\section*{When doping breaks the assumption $n=p$}

Take a uniform silicon layer of thickness $d$ at open circuit. The carriers are nondegenerate and the quasi-Fermi levels are flat, separated by $qV$. Define
\begin{equation}
u=\sqrt{np}=n_i\,e^{qV/2kT},\qquad u\gg n_i ,
\end{equation}
so that thermal generation can be dropped. The recombination current density $J=qdR$ balances the photocurrent density. The local ideality factor is
\begin{equation}
m=\frac{q}{kT}\frac{dV}{d\ln J}=2\,\frac{d\ln u}{d\ln R}.
\label{eq:m}
\end{equation}
A rate proportional to $u^g$ therefore gives $m=2/g$.

\subsection*{Where the assumption enters}

Let Shockley--Read--Hall (SRH) recombination run through a deep level whose emission terms are dropped, with electron and hole capture times $\tau_n$ and $\tau_p$. Adding radiative and Auger recombination gives
\begin{equation}
R=\frac{np}{\tau_p n+\tau_n p}+B\,np+(C_n n+C_p p)\,np .
\label{eq:R}
\end{equation}

\textbf{Pause.} What powers of $u$ appear if $n=p$?

Both densities then equal $u$, and the powers are 1, 2 and 3:
\begin{equation}
R_0=Au+Bu^2+Cu^3,\quad A=\frac{1}{\tau_n+\tau_p},\quad C=C_n+C_p .
\end{equation}
Taken singly, the terms give $m=2$, $1$ and $2/3$. Together they give
\begin{equation}
m_0=\frac{2S}{D},\quad S=A+Bu+Cu^2,\quad D=A+2Bu+3Cu^2 .
\end{equation}

\subsection*{Dropping it}

Now add fully ionised acceptors of density $N$. Neutrality requires $p=n+N$, while $np=u^2$ still holds.

\textbf{Pause.} Does the mean density $s=(n+p)/2$ change to first order in $N$?

It does not. Since $n=s-N/2$ and $p=s+N/2$,
\begin{equation}
s=\sqrt{u^2+N^2/4}=u+O(N^2).
\end{equation}
To first order, doping just moves $n$ down and $p$ up by $N/2$. It therefore matters through the asymmetry between electrons and holes, measured by
\begin{equation}
a=\frac{\tau_n-\tau_p}{\tau_n+\tau_p},\qquad c=\frac{C_p-C_n}{C_p+C_n}.
\end{equation}
Equation~\eqref{eq:R} becomes
\begin{equation}
R=\frac{Au^2}{s+aN/2}+Bu^2+Cu^2\left(s+\frac{cN}{2}\right),
\label{eq:full}
\end{equation}
and its expansion is $R=R_0+R_1+O(N^2)$ with
\begin{equation}
R_1=\frac N2\left(cCu^2-aA\right).
\end{equation}

\textbf{Pause.} Why is $B$ missing from $R_1$?

The radiative rate depends on the product $np$ alone, which the voltage fixes.

Next, expand $m=2R/(u\,dR/du)$ at fixed $u$, that is, at fixed voltage. With $u\,dR_0/du=uD$ and $u\,dR_1/du=cCNu^2$,
\begin{equation}
\delta m=\frac{2R_1}{uD}-\frac{2S\,cCNu}{D^2}.
\end{equation}
Because $D-2S=Cu^2-A$, this is
\begin{equation}
\delta m=\frac Nu\,K,\qquad K=\frac{cCu^2(Cu^2-A)-aAD}{D^2}.
\label{eq:dm}
\end{equation}
For SRH recombination alone $\delta m=-aN/u$; for Auger recombination alone $\delta m=cN/(9u)$.

\textbf{Pause.} What happens to Auger recombination in the opposite limit, $n_i\ll u\ll N$?

The expansion no longer applies, but equation~\eqref{eq:full} gives the Auger exponent
\begin{equation}
g=2+\frac{u^2}{s\,(s+cN/2)} .
\end{equation}
For $C_p>0$ it tends to 2, so $m$ tends to 1 instead of $2/3$.

\subsection*{How large is the correction?}

Consider a model cell with $d=100\,\mu\mathrm{m}$ at $300\,\mathrm{K}$. Its other parameters are assumed:

\begin{itemize}
\item acceptor density $N=10^{14}\,\mathrm{cm^{-3}}$ and intrinsic density $n_i=10^{10}\,\mathrm{cm^{-3}}$;
\item photocurrent density $40\,\mathrm{mA\,cm^{-2}}$;
\item $\tau_n=7\,\mathrm{ms}$ and $\tau_p=3\,\mathrm{ms}$;
\item $B=5 \times 10^{-15}\,\mathrm{cm^3\,s^{-1}}$;
\item $C_n=1.2 \times 10^{-30}\,\mathrm{cm^6\,s^{-1}}$ and $C_p=4 \times 10^{-31}\,\mathrm{cm^6\,s^{-1}}$.
\end{itemize}

Solving $J=qdR$ with the full rate~\eqref{eq:full} gives $u=2.32 \times 10^{16}\,\mathrm{cm^{-3}}$ and an open-circuit voltage of $0.758\,\mathrm{V}$. At this voltage the $n=p$ formula gives $m_0=0.739$.

\textbf{Pause.} Here $N/u=0.00431$. Will $m$ change by as much?

It changes by less, because $K=-0.0523$ is small in magnitude. Equation~\eqref{eq:dm} yields
\begin{equation}
\delta m=-2.25 \times 10^{-4},
\end{equation}
while the unexpanded rate gives a difference of $-2.25 \times 10^{-4}$. The relative correction $|\delta m|/m_0$ is $0.030\,\%$, so in this model cell the assumption $n=p$ shifts the ideality factor by less than one part in a thousand.

The ideality factor from the full rate~\eqref{eq:full} is compared with the $n=p$ value $m_0$ as $u$ varies, with $N=10^{14}\,\mathrm{cm^{-3}}$ and the lifetimes and coefficients of the model cell held fixed. The curves nearly coincide at the cell's open-circuit point, marked by the vertical line. They separate as $u$ falls towards $N$ and below it: $m_0$ approaches 2, whereas the full result turns down towards 1.

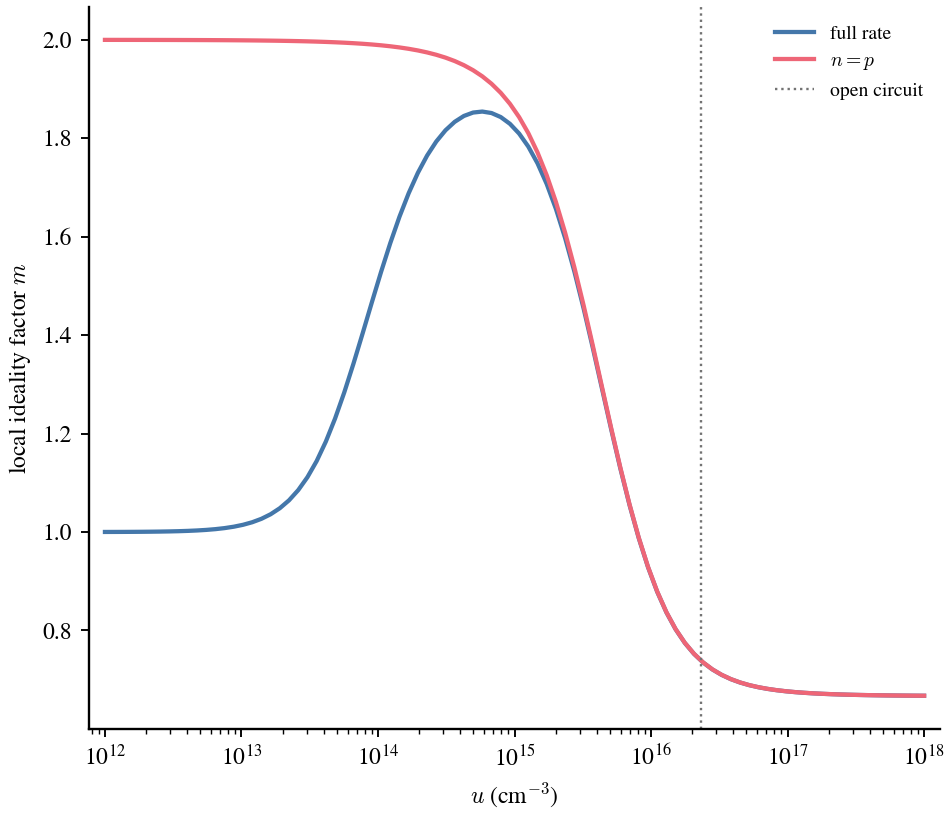

\textbf{Last prediction.} Replace the acceptors by an equal density of donors and keep $u$ fixed. What happens to $\delta m$?

The densities $n$ and $p$ trade places, which replaces $N$ by $-N$. The first-order correction keeps its size and changes sign.